\section{Mass-transport depletion length of a horizontal epitaxy channel}

\subsection{Model and notation}

Gallium oxide is grown from triethylgallium and oxygen, carried in argon through a flat horizontal channel of height $H$ and width $W$. The coordinate $x$ runs downstream from the leading edge of the hot zone, and $y$ runs from the growing wall at $y=0$ to the opposite wall at $y=H$. The model rests on the following premises.

\begin{itemize}
\item The gas reaches the hot-zone temperature $T_h$ before $x=0$ and stays at $T_h$ for $x>0$. The pressure $p$ is uniform, and the gas is ideal.
\item The total molar flow $\dot N$ is constant along the channel, and the speed is the same at every height (plug flow).
\item Each triethylgallium molecule fed supplies one gallium-bearing molecule to the hot zone. These molecules share one constant diffusivity $D$, and they are neither lost nor formed in the gas at $x>0$.
\item The wall at $y=0$ takes up every gallium-bearing molecule that reaches it, so the number density $c$ is zero there. The wall at $y=H$ is inert. Side walls, diffusion along $x$ and thermal diffusion are left out.
\end{itemize}

The mole fraction of triethylgallium in the feed is $\chi$. Heating at constant pressure leaves the mole fraction unchanged, so the gallium-bearing molecules enter the hot zone with the uniform number density
\begin{equation}
c_0=\frac{\chi p}{k_B T_h}.
\label{eq:c0}
\end{equation}
The deposition flux $J$ is the number of gallium atoms that reach unit area of the growing wall in unit time, counted positive towards the wall:
\begin{equation}
J(x)=D\left.\frac{\partial c}{\partial y}\right|_{y=0}.
\label{eq:fluxdef}
\end{equation}

The example has $T_h=1100$~K, $p=5000$~Pa, $\dot N=0.004$~mol/s, $\chi=0.01$~\%, $H=1$~cm and $W=10$~cm. The feed is metered at the room temperature $T_r=300$~K. The diffusivity at $T_h$ and $p$ is an assumed model parameter, $D=15$~cm$^2$/s. A substrate of length $\ell=5$~cm has its upstream edge at $x_s=15$~cm. All numerical results below belong to this model system.

\subsection{A wrong attempt}

\textbf{The calculation in this subsection is wrong, and so is its answer.}

The metered molar flow occupies the volume given by the ideal-gas law. Division by the cross-section of the channel gives the gas speed
\begin{equation}
u_r=\frac{\dot N R T_r}{pWH}=2.00\ \mathrm{m/s}.
\label{eq:wrongspeed}
\end{equation}
Convection along the channel balances diffusion across it:
\begin{equation}
u_r\frac{\partial c}{\partial x}=D\frac{\partial^2 c}{\partial y^2}.
\label{eq:wrongpde}
\end{equation}
The slowest-decaying solution that vanishes at $y=0$ and has zero slope at $y=H$ is proportional to $\sin(\pi y/2H)$. Substitution in Eq.~(\ref{eq:wrongpde}) gives its decay length,
\begin{equation}
L_w=\frac{4u_rH^2}{\pi^2D}=5.39\ \mathrm{cm}.
\label{eq:wrongL}
\end{equation}
Projection of the uniform inlet density on this sine gives the amplitude $4c_0/\pi$. The flux far downstream is then
\begin{equation}
J_w(x)=\frac{2Dc_0}{H}\,e^{-x/L_w}.
\label{eq:wrongJ}
\end{equation}
At the upstream edge of the substrate this yields $J_w(x_s)=0.611$ gallium atoms per nm$^2$ and second.

\subsection{The symptom}

In an infinitely long channel with one perfectly depositing wall and no other loss, all the gallium fed must end on that wall. The attempt can be held to this requirement without its modal solution. Integration of Eq.~(\ref{eq:wrongpde}) over the height, with zero slope at the inert wall, gives
\begin{equation}
u_r\frac{d}{dx}\int_0^H c\,dy=-J.
\label{eq:height}
\end{equation}
The density is $c_0$ at the inlet and tends to zero far downstream. Integration over $x$ and multiplication by the width therefore give the total deposition rate
\begin{equation}
W\int_0^\infty J\,dx=W H u_r c_0
=\chi N_A\dot N\,\frac{T_r}{T_h},
\label{eq:symptom}
\end{equation}
where Eqs.~(\ref{eq:c0}) and (\ref{eq:wrongspeed}) and $R=N_Ak_B$ have been used.

The feed brings in $\chi N_A\dot N$ gallium atoms per unit time. The attempt thus places only 27.3~\% of them on the wall, although its premises contain no other sink. The missing share is the same for every $D$ and $H$, because neither quantity appears in the ratio $T_r/T_h$. This points to the link between the feed and the gas stream, and away from the solution of the diffusion problem.

\subsection{The faulty line}

The fault lies in Eq.~(\ref{eq:wrongspeed}). It evaluates the gas speed at $T_r$, whereas Eq.~(\ref{eq:wrongpde}) describes gas at $T_h$ and contains the diffusivity at $T_h$. The inlet density in Eq.~(\ref{eq:c0}) also belongs to $T_h$. The attempt therefore combines the density of expanded gas with the speed of gas that has not expanded, and their product falls short of the metered feed.

The correct speed follows from conservation of the total molar flow. In the hot zone the gas contains $p/(RT_h)$ moles per unit volume, so that
\begin{equation}
\frac{p}{RT_h}\,U W H=\dot N,
\qquad
U=\frac{\dot N R T_h}{pWH}=\frac{T_h}{T_r}\,u_r .
\label{eq:speed}
\end{equation}
For the example, $U=7.32$~m/s.

\subsection{The mended derivation}

With $T_h$, $p$, $\dot N$ and the cross-section constant, $U$ is constant for $x>0$. The steady balance of gallium-bearing molecules and its conditions are
\begin{equation}
U\frac{\partial c}{\partial x}=D\frac{\partial^2c}{\partial y^2},
\qquad
c(x,0)=0,
\qquad
\left.\frac{\partial c}{\partial y}\right|_{y=H}=0,
\qquad
c(0,y)=c_0\ \ (0<y\le H).
\label{eq:pde}
\end{equation}

A product $c=X(x)Y(y)$ separates the equation:
\begin{equation}
\frac{U}{D}\frac{X'}{X}=\frac{Y''}{Y}=-k^2 .
\label{eq:sep}
\end{equation}
The condition at $y=0$ selects $Y=\sin ky$, and the condition at $y=H$ requires $\cos kH=0$. A zero separation constant would give $Y\propto y$, and a positive one would give a hyperbolic sine. Both have a non-zero slope at $y=H$ and are excluded. The allowed values are
\begin{equation}
k_n=\frac{(2n+1)\pi}{2H},\qquad n=0,1,2,\ldots
\label{eq:kn}
\end{equation}

By the Sturm--Liouville theorem these sines are orthogonal and complete on $0<y<H$. The integral of $\sin^2k_ny$ over the height is $H/2$, so the expansion coefficients of the inlet density are
\begin{equation}
a_n=\frac{2}{H}\int_0^H c_0\sin k_ny\,dy
=\frac{2c_0}{Hk_n}=\frac{4c_0}{(2n+1)\pi}.
\label{eq:an}
\end{equation}
From Eq.~(\ref{eq:sep}), mode $n$ decays as $\exp(-Dk_n^2x/U)$. The density is therefore
\begin{equation}
c(x,y)=\sum_{n=0}^{\infty}\frac{4c_0}{(2n+1)\pi}
\sin\!\left[\frac{(2n+1)\pi y}{2H}\right]
e^{-(2n+1)^2x/L},
\label{eq:series}
\end{equation}
with the depletion length
\begin{equation}
L=\frac{U}{Dk_0^2}=\frac{4UH^2}{\pi^2D}.
\label{eq:L}
\end{equation}

In the wall flux of Eq.~(\ref{eq:fluxdef}) each mode contributes $Da_nk_n=2Dc_0/H$ times its exponential. For $x>0$ this gives
\begin{equation}
J(x)=\frac{2Dc_0}{H}\sum_{n=0}^{\infty}e^{-(2n+1)^2x/L}.
\label{eq:J}
\end{equation}
Relative to the first term, term $n$ is $\exp[-4n(n+1)x/L]$. The terms with $n\ge1$ together vanish relative to the first as $x/L$ grows, which leaves the far-downstream law
\begin{equation}
J(x)\simeq\frac{2Dc_0}{H}\,e^{-x/L}.
\label{eq:final}
\end{equation}

The requirement that exposed the slip is now met. The sum of $1/(2n+1)^2$ over $n\ge0$ is $\pi^2/8$, so that
\begin{equation}
W\int_0^\infty J\,dx
=W\,\frac{2Dc_0}{H}\,L\,\frac{\pi^2}{8}
=WHUc_0=\chi N_A\dot N .
\label{eq:balance}
\end{equation}
All the gallium fed is deposited.

\subsection{Size of the error}

The correct depletion length in the example is $L=19.8$~cm. The attempt used the same height and diffusivity, so its length is wrong by the ratio of the speeds:
\begin{equation}
\frac{L_w}{L}=\frac{T_r}{T_h}=0.273.
\label{eq:Lratio}
\end{equation}
The prefactor $2Dc_0/H$ does not contain the speed and is the same in both calculations. The ratio of the two fluxes therefore falls exponentially with distance:
\begin{equation}
\frac{J_w(x)}{J(x)}=\exp\!\left[-\frac{x}{L}\left(\frac{T_h}{T_r}-1\right)\right]
\label{eq:Jratio}
\end{equation}
when both fluxes are represented by their leading terms. At $x_s$ the ratio is 0.132. The terms with $n\ge1$ add 0.23~\% to the leading term of the correct flux at this position.

Replacing the room-temperature speed $u_r$ by the hot-zone speed $U$ slows the decay of the wall flux, which is plotted against $x$ for $T_h=1100$~K, $T_r=300$~K, $p=5000$~Pa, $\dot N=0.004$~mol/s, $\chi=0.01$~\%, $H=1$~cm, $W=10$~cm and $D=15$~cm$^2$/s. On the logarithmic scale the two leading terms are straight lines that move apart downstream, so the attempt falls ever further below the mended flux, also along the substrate. The full series of Eq.~(\ref{eq:J}) lies above its leading term near the inlet and merges with it before the substrate begins.

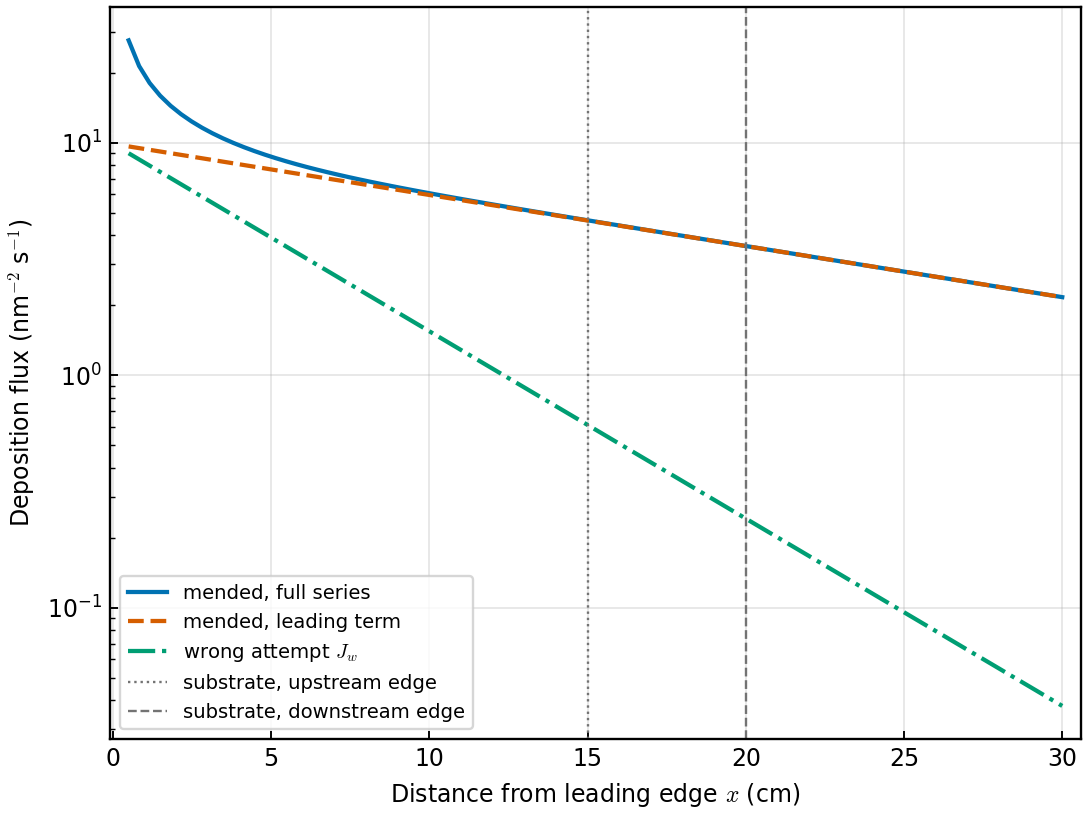

Two further quantities show what the slip does to a growth plan. The first is the relative fall of the flux from the upstream to the downstream edge of the substrate, $1-e^{-\ell/L}$. The second is the share of the gallium that is still in the gas at $x_s$. Averaging the leading term of Eq.~(\ref{eq:series}) over the height and dividing by $c_0$ gives $(8/\pi^2)\,e^{-x_s/L}$ for this share. The attempt has $L_w$ in place of $L$ in both expressions.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Gas speed (m/s) & 2.00 & 7.32 \\
Depletion length (cm) & 5.39 & 19.8 \\
Flux at $x_s$ (nm$^{-2}$\,s$^{-1}$) & 0.611 & 4.62 \\
Fall of flux across substrate (\%) & 60.4 & 22.3 \\
Gallium still in gas at $x_s$ (\%) & 5.02 & 38.0 \\
Total deposited, share of feed (\%) & 27.3 & 100 \\
\hline
\end{tabular}
\end{center}

The attempt thus predicts too little growth on the substrate, too large a relative fall of the flux along it and too little unused gallium in the gas that passes over it.

\subsection{Temperature and pressure at fixed feed}

Insertion of Eq.~(\ref{eq:speed}) in Eq.~(\ref{eq:L}) expresses the depletion length through the metered flow:
\begin{equation}
L=\frac{4\dot N R T_h H}{\pi^2 p W D(T_h,p)}.
\label{eq:Lfeed}
\end{equation}
Suppose that the diffusivity follows $D\propto T^m/p$ with a constant exponent $m$. The pressure then cancels, and at fixed molar flow $L\propto T_h^{\,1-m}$. The slip replaces the factor $T_h$ in the numerator by $T_r$ and turns this dependence into $L_w\propto T_h^{-m}$.

Evaluating the diffusivity at room temperature as well does not repair the attempt in general. Under the same power law, the length $L_{rr}$ obtained with both quantities at $T_r$ satisfies
\begin{equation}
\frac{L_{rr}}{L}=\left(\frac{T_r}{T_h}\right)^{1-m}.
\label{eq:coldcold}
\end{equation}
For $T_r\ne T_h$ this ratio equals one if and only if $m=1$. For any other exponent, the speed and the diffusivity must both be taken at the hot-zone temperature.